# Downfolding the three-band Emery model to $t$ and $t'$

The Emery model of a square metal–oxygen plane has one $d$ orbital and two $p$ orbitals per cell. The problems on this page eliminate the $p$ orbitals, read off the one-band hoppings $t$ and $t'$, and settle what these hoppings mean when the effective Hamiltonian depends on energy. The last problem applies the result to a model of the NiO$_2$ plane in NdNiO$_2$ with a large charge-transfer energy.

## Conventions and premises

- **Orbitals.** All orbitals are real and orthonormal. The metal site $\mathbf R$ carries $d_{x^2-y^2}$, positive along $\pm x$ and negative along $\pm y$. The oxygen orbitals are $p_x$ at $\mathbf R+(a/2,0)$ and $p_y$ at $\mathbf R+(0,a/2)$. Each $p$ orbital is positive on the side of its positive axis.
- **Energies.** These are electron energies. The site energies are $\varepsilon_d$ and $\varepsilon_p$, the charge-transfer energy is $\Delta=\varepsilon_d-\varepsilon_p$, and $D=E-\varepsilon_p$ measures an energy $E$ from the $p$ level.
- **Hopping.** Nearest $d$–$p$ pairs have matrix elements $\pm t_{pd}$ and nearest $p$–$p$ pairs $\pm t_{pp}$, with $t_{pd}>0$ and $t_{pp}\ge 0$. The element is negative if the lobes that face each other have equal signs, and positive if they have opposite signs. Other hops are left out.
- **Range.** The premise $\Delta>4t_{pp}$ holds throughout.
- **Abbreviations.** $s_x=\sin(k_xa/2)$, $c_x=\cos(k_xa)$, and likewise for $y$. Also $u=s_x^2$ and $w=s_y^2$.
- **One-band form.** The target is $E=\varepsilon_0-2t(c_x+c_y)-4t'c_xc_y$.

## Problem 1: the Bloch Hamiltonian

Write the Hamiltonian in the basis of Bloch sums $(d,p_x,p_y)$, in which each orbital carries the phase $e^{i\mathbf k\cdot\mathbf r}$ of its own position $\mathbf r$.

### Solution

The $p_x$ orbital on the right of the metal site turns its negative lobe towards a positive $d$ lobe, so its element is $+t_{pd}$. The one on the left turns its positive lobe towards a positive $d$ lobe, which gives $-t_{pd}$. The sum is

$$H_{d,x}=t_{pd}\left(e^{ik_xa/2}-e^{-ik_xa/2}\right)=2it_{pd}s_x .$$

Along $y$ the $d$ lobes are negative, which reverses both signs, so $H_{d,y}=-2it_{pd}s_y$.

A $p_x$ orbital has four $p_y$ neighbours, at displacements $(\pm a/2,\pm a/2)$. For the displacement $(-a/2,+a/2)$ two negative lobes face each other, and the element is $-t_{pp}$. The opposite displacement has two positive lobes and the same element. For $(+a/2,+a/2)$ and $(-a/2,-a/2)$ the facing lobes differ in sign, and the element is $+t_{pp}$. Therefore

$$H_{x,y}=2t_{pp}\left[\cos\frac{(k_x+k_y)a}{2}-\cos\frac{(k_x-k_y)a}{2}\right]=-4t_{pp}s_xs_y .$$

The full matrix is

$$H=\begin{pmatrix}\varepsilon_d & 2it_{pd}s_x & -2it_{pd}s_y\\ -2it_{pd}s_x & \varepsilon_p & -4t_{pp}s_xs_y\\ 2it_{pd}s_y & -4t_{pp}s_xs_y & \varepsilon_p\end{pmatrix}.$$

## Problem 2: eliminating the oxygen orbitals

Find the function $H_{\rm eff}(\mathbf k,E)$ for which $E=H_{\rm eff}(\mathbf k,E)$ gives the highest band. Show that this band is separated from the other two.

### Solution

Let $V=(2it_{pd}s_x,\,-2it_{pd}s_y)$ be the coupling row and $H_{pp}$ the lower right block. The $p$ rows of the eigenvalue equation give $c_p=(E-H_{pp})^{-1}V^\dagger c_d$. Inserted in the $d$ row, this yields

$$H_{\rm eff}=\varepsilon_d+V(E-H_{pp})^{-1}V^\dagger .$$

The inverse is

$$(E-H_{pp})^{-1}=\frac{1}{D^2-16t_{pp}^2uw}\begin{pmatrix}D&-4t_{pp}s_xs_y\\-4t_{pp}s_xs_y&D\end{pmatrix}.$$

The diagonal entries contribute $4t_{pd}^2D(u+w)$ to the numerator. In the cross terms, $V_1V_2^*=-4t_{pd}^2s_xs_y$ meets $-4t_{pp}s_xs_y$, and the product occurs twice. This adds $+32t_{pd}^2t_{pp}uw$. The result is

$$H_{\rm eff}(\mathbf k,E)=\varepsilon_d+\frac{4t_{pd}^2\left[D(u+w)+8t_{pp}uw\right]}{D^2-16t_{pp}^2uw}.$$

The eigenvalues of $H_{pp}$ are $\varepsilon_p\pm4t_{pp}|s_xs_y|$, and both lie below $\varepsilon_d$ because $\Delta>4t_{pp}$. Above them,

$$\frac{\partial H_{\rm eff}}{\partial E}=-V(E-H_{pp})^{-2}V^\dagger\le 0,$$

so $E-H_{\rm eff}$ rises with $E$ and has at most one zero. At $E=\varepsilon_d$ it is zero or negative, and for large $E$ it is positive. There is thus one root with $E\ge\varepsilon_d$, and it is the highest band. By Cauchy's interlacing theorem the second band lies no higher than the upper eigenvalue of $H_{pp}$, hence below $\varepsilon_d$. The highest band is isolated.

## Problem 3: $t$ and $t'$ to first order in $t_{pp}$

Hold $E$ fixed, expand $H_{\rm eff}$ to first order in $t_{pp}$, and bring it to the one-band form.

### Solution

The denominator contains $t_{pp}$ in second order, so it becomes $D^2$:

$$H_{\rm eff}\simeq\varepsilon_d+\frac{4t_{pd}^2}{D}(u+w)+\frac{32t_{pd}^2t_{pp}}{D^2}uw .$$

With $u=(1-c_x)/2$ and $w=(1-c_y)/2$,

$$u+w=1-\tfrac12(c_x+c_y),\qquad uw=\tfrac14\left(1-c_x-c_y+c_xc_y\right).$$

The coefficient of $c_x+c_y$ is $-2t_{pd}^2/D-8t_{pd}^2t_{pp}/D^2$, and it equals $-2t$. The coefficient of $c_xc_y$ is $8t_{pd}^2t_{pp}/D^2$, and it equals $-4t'$. Hence

$$t=\frac{t_{pd}^2(D+4t_{pp})}{D^2},\qquad t'=-\frac{2t_{pd}^2t_{pp}}{D^2},\qquad \frac{t'}{t}=-\frac{2t_{pp}}{D+4t_{pp}} .$$

The direct oxygen–oxygen hop makes $t'$ negative and raises $t$. The combination $t+2t'=t_{pd}^2/D$ is free of $t_{pp}$. It governs the dispersion along $k_y=0$, where $s_y=0$ removes $t_{pp}$ from the Hamiltonian.

These hoppings depend on $E$ through $D$. The next two problems show which features of the band they describe.

## Problem 4: constant-energy contours to all orders in $t_{pp}$

Show that every contour $E(\mathbf k)=E$ of the highest band, for $E>\varepsilon_d$, is a contour of a $t$–$t'$ band. Find its ratio $r=t'/t$ without expanding in $t_{pp}$. Evaluate $r$ for the contour through the point X, $\mathbf k=(\pi/a,0)$.

### Solution

Multiply $E=H_{\rm eff}$ by the denominator and collect the terms in $uw$:

$$D^2(D-\Delta)=4t_{pd}^2\left[D(u+w)+8t_{pp}^*\,uw\right],\qquad t_{pp}^*=t_{pp}\left[1+\frac{t_{pp}(D-\Delta)}{2t_{pd}^2}\right].$$

At fixed $E$ this is the contour equation of Problem 3 with $t_{pp}$ replaced by $t_{pp}^*$. The same substitution in the ratio gives

$$r(E)=-\frac{2t_{pp}^*}{D+4t_{pp}^*}.$$

At X, $u=1$ and $w=0$, so the contour equation reduces to $D(D-\Delta)=4t_{pd}^2$. Its positive root is

$$D_X=\frac{\Delta+\sqrt{\Delta^2+16t_{pd}^2}}{2}.$$

Then $(D_X-\Delta)/(2t_{pd}^2)=2/D_X$, and on this contour $t_{pp}^*=t_{pp}(1+2t_{pp}/D_X)$. For $t_{pp}>0$ this exceeds $t_{pp}$. Since $|r|$ grows with $t_{pp}^*$, the first-order formula gives too small a magnitude on the X contour.

The contour itself follows from $-2(c_x+c_y)-4rc_xc_y=4r$, where the right side is the value at X:

$$c_y=-\frac{c_x+2r}{1+2rc_x}.$$

## Problem 5: the slope factor

Find the factor that converts $H_{\rm eff}$ at a fixed energy $E_0$ into the band near $E_0$. Decide whether it can be absorbed in $t$ and $t'$.

### Solution

Expand $E=H_{\rm eff}(\mathbf k,E)$ to first order in $E-E_0$:

$$E(\mathbf k)-E_0\simeq Z(\mathbf k)\left[H_{\rm eff}(\mathbf k,E_0)-E_0\right],\qquad Z=\frac{1}{1-\partial H_{\rm eff}/\partial E}.$$

On the contour $E(\mathbf k)=E_0$, implicit differentiation gives the band velocity $\hbar\mathbf v=Z\,\nabla_{\mathbf k}H_{\rm eff}$ without further approximation.

The factor has a direct meaning. From $c_p=(E-H_{pp})^{-1}V^\dagger c_d$ the norm of the eigenvector is $|c_d|^2\left[1+V(E-H_{pp})^{-2}V^\dagger\right]=1$. The bracket is $1-\partial H_{\rm eff}/\partial E$, so $Z=|c_d|^2$ is the $d$ weight of the state.

This weight depends on $\mathbf k$. Compare two points on the X contour:

- **At X**, $H_{\rm eff}=\varepsilon_d+4t_{pd}^2/D$. Together with $D_X(D_X-\Delta)=4t_{pd}^2$ this gives
$$Z_X=\frac{1}{1+(D_X-\Delta)/D_X}=\frac{D_X}{2D_X-\Delta}.$$
- **On the diagonal**, $u=w=s^2$ and $H_{\rm eff}=\varepsilon_d+8t_{pd}^2s^2/(D-4t_{pp}s^2)$. The contour crosses it at $s_N^2=D_X/(2D_X+4t_{pp})$, and there
$$Z_N=\frac{1}{1+(D_X-\Delta)/(D_X-4t_{pp}s_N^2)}.$$

For $t_{pp}>0$ the second denominator is larger, so $Z_N<Z_X$. A single number in place of $Z(\mathbf k)$ is therefore an additional approximation. If it is made, $t$ and $t'$ are multiplied by the same number and $t'/t$ stays as it was.

The choice $Z_X$ reproduces the band curvature at X along $k_x$. The gradient of $E$ vanishes at X, so

$$\left.\frac{\partial^2E}{\partial k_x^2}\right|_X=Z_X\left.\frac{\partial^2H_{\rm eff}}{\partial k_x^2}\right|_X=-2a^2Z_X(t+2t')=-\frac{2a^2t_{pd}^2}{2D_X-\Delta}.$$

## Problem 6: why a Wannier hopping table shows a different $t'$

The Wannier functions of the highest band have hoppings $T(\mathbf R)$ defined by $E(\mathbf k)=\sum_{\mathbf R}T(\mathbf R)e^{i\mathbf k\cdot\mathbf R}$. Set $t_W=-T(a,0)$, $t'_W=-T(a,a)$ and $t''_W=-T(2a,0)$. Compute them for $t_{pp}=0$ to fourth order in $t_{pd}$, and compare with the contour ratio.

### Solution

For $t_{pp}=0$ the contour equation is $D(D-\Delta)=4t_{pd}^2(u+w)$. Its upper root, expanded in $t_{pd}$, is

$$D=\Delta+\frac{4t_{pd}^2}{\Delta}(u+w)-\frac{16t_{pd}^4}{\Delta^3}(u+w)^2+\dots$$

The square is

$$(u+w)^2=1-(c_x+c_y)+\tfrac14\left(c_x^2+c_y^2\right)+\tfrac12c_xc_y,\qquad c_x^2=\tfrac12\left[1+\cos(2k_xa)\right].$$

Comparison with $-2t_W(c_x+c_y)-4t'_Wc_xc_y-2t''_W[\cos(2k_xa)+\cos(2k_ya)]$ gives

$$t_W=\frac{t_{pd}^2}{\Delta}-\frac{8t_{pd}^4}{\Delta^3},\qquad t'_W=\frac{2t_{pd}^4}{\Delta^3},\qquad t''_W=\frac{t_{pd}^4}{\Delta^3}.$$

The Wannier $t'_W$ is positive, yet $E$ depends on $\mathbf k$ through $c_x+c_y$ alone, and every contour has $r=0$. The terms $t'_W$ and $t''_W$ together bend the band as a function of $c_x+c_y$ and leave the shape of its contours unchanged.

With $t_{pp}$ switched on, the term of second order in $t_{pd}$ and first order in $t_{pp}$ follows from Problem 3 at $D=\Delta$. It adds $-2t_{pd}^2t_{pp}/\Delta^2$ to $t'_W$. The two contributions have opposite signs, and their magnitudes are in the ratio $t_{pd}^2/(\Delta t_{pp})$. A downfolded $t'/t$ should therefore be compared with the contour of an interpolated band, and not with the bare quotient $t'_W/t_W$.

## Problem 7: NdNiO$_2$ with a large charge-transfer energy

Represent the NiO$_2$ plane of NdNiO$_2$ by the Emery model, with Ni $d_{x^2-y^2}$ and the two O $p$ orbitals. Nd states, the other Ni orbitals and hopping between planes are left out. The parameters are assumed: $t_{pd}=$ 1.3 eV, $t_{pp}=$ 0.6 eV and $\Delta=$ 4.4 eV. A comparison model has the same hoppings and an assumed smaller $\Delta=$ 2.5 eV.

1. Find $t$, $t'$ and $t'/t$ on the X contour of both models.
2. Find the electron count in the highest band when it is filled up to this contour.
3. State what a large $\Delta$ does to the one-band model.

### Solution

**Hoppings.** Both values of $\Delta$ exceed $4t_{pp}=$ 2.40 eV, as the premise requires. Evaluate $D_X$ first, then Problem 3 at $D=D_X$, then Problems 4 and 5.

| Quantity | NdNiO$_2$ model | Smaller $\Delta$ |
|---|---|---|
| $\Delta$ (eV) | 4.4 | 2.5 |
| $D_X$ (eV) | 5.61 | 4.13 |
| $t$, first order in $t_{pp}$ (eV) | 0.431 | 0.646 |
| $t'$, first order in $t_{pp}$ (eV) | −0.0645 | −0.119 |
| $t'/t$, first order in $t_{pp}$ | −0.150 | −0.184 |
| $t'/t$ of the contour, all orders | −0.171 | −0.214 |
| $Z_X$ | 0.823 | 0.717 |
| $Z_Xt$ (eV) | 0.354 | 0.463 |

In the NdNiO$_2$ model the all-order ratio is larger in magnitude than the first-order one by 14.1 percent. The $d$ weight changes along the contour from $Z_X=$ 0.823 at X to $Z_N=$ 0.793 on the diagonal.

**Electron count.** A state lies below $E_X$ if $E_X-H_{\rm eff}(\mathbf k,E_X)>0$, because $E-H_{\rm eff}$ rises with $E$. With $g=8t_{pp}^*/D_X$ the contour equation turns this into $u+w+g\,uw<1$, or

$$s_y^2<\frac{1-s_x^2}{1+g\,s_x^2}.$$

With two spin states and $\theta=k_xa$, the count per cell is

$$n_X=\frac{4}{\pi^2}\int_0^{\pi}\arcsin\sqrt{\frac{\cos^2(\theta/2)}{1+g\sin^2(\theta/2)}}\;d\theta .$$

For $g=0$ the integrand is $(\pi-\theta)/2$ and $n_X=1$. A positive $g$ lowers the integrand, so $n_X<1$. The NdNiO$_2$ model has $n_X=$ 0.857. One electron per cell in this band thus puts the Fermi level above $E_X$.

**Effect of a large $\Delta$.** $D_X$ grows with $\Delta$. On the X contour,

$$|r|=\frac{2}{D_X/t_{pp}^*+4},\qquad \frac{D_X}{t_{pp}^*}=\frac{D_X^2}{t_{pp}(D_X+2t_{pp})},$$

and the last quotient grows with $D_X$. At fixed $t_{pd}$ and $t_{pp}$ a larger charge-transfer energy therefore lowers $|t'/t|$. It also lowers $t=t_{pd}^2(1/D_X+4t_{pp}/D_X^2)$. For $\Delta\to\infty$, $D_X/\Delta\to1$ and the leading forms are

$$t\to\frac{t_{pd}^2}{\Delta},\qquad \frac{t'}{t}\to-\frac{2t_{pp}}{\Delta},\qquad Z_X\to1 .$$

In this limit the band at X becomes purely $d$-like, and the contours approach those of nearest-neighbour hopping.

The all-order ratio $t'/t$ of the X contour is compared with the first-order ratio as a function of $\Delta$, with $t_{pd}=$ 1.3 eV and $t_{pp}=$ 0.6 eV held fixed. The all-order ratio is larger in magnitude throughout the plotted range. Both ratios move towards zero as $\Delta$ grows, and the gap between them narrows.

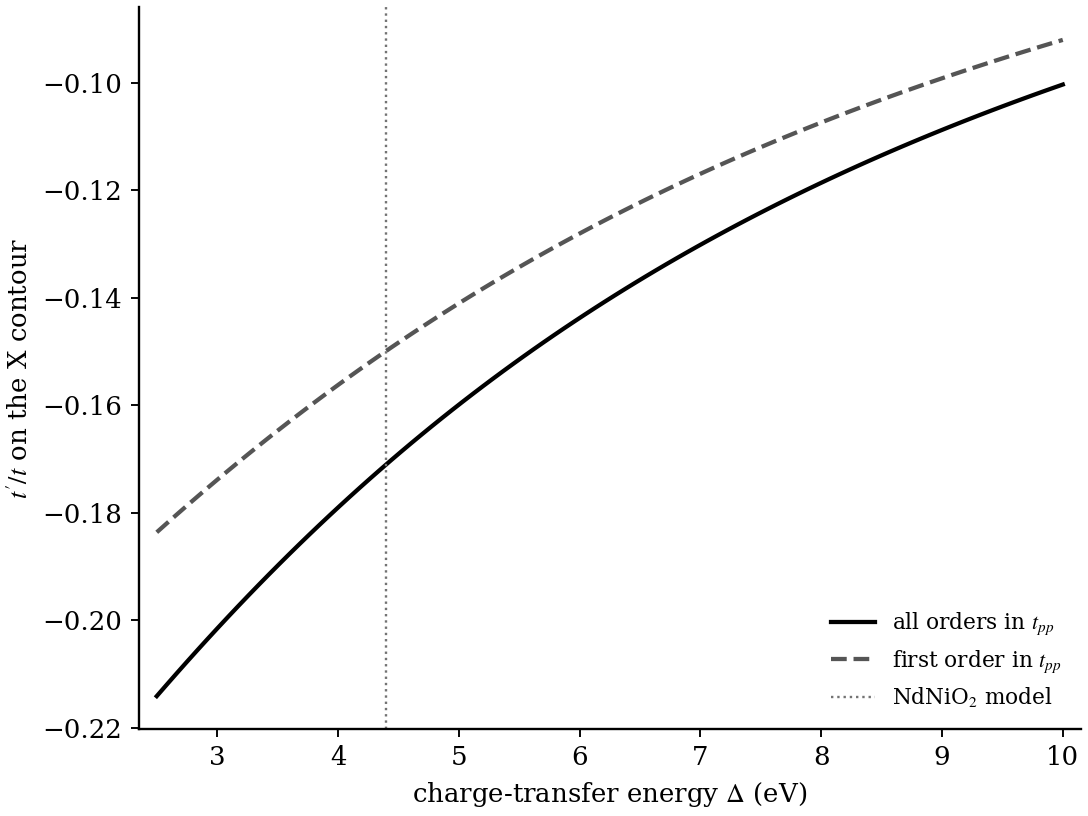

**Reading a Wannier table for this model.** The ratio of the two contributions in Problem 6 is $t_{pd}^2/(\Delta t_{pp})=$ 0.640. The positive $t_{pd}^4$ term thus cancels that fraction of the negative $t_{pd}^2t_{pp}$ term in $t'_W$, while the contour ratio remains the one in the table above.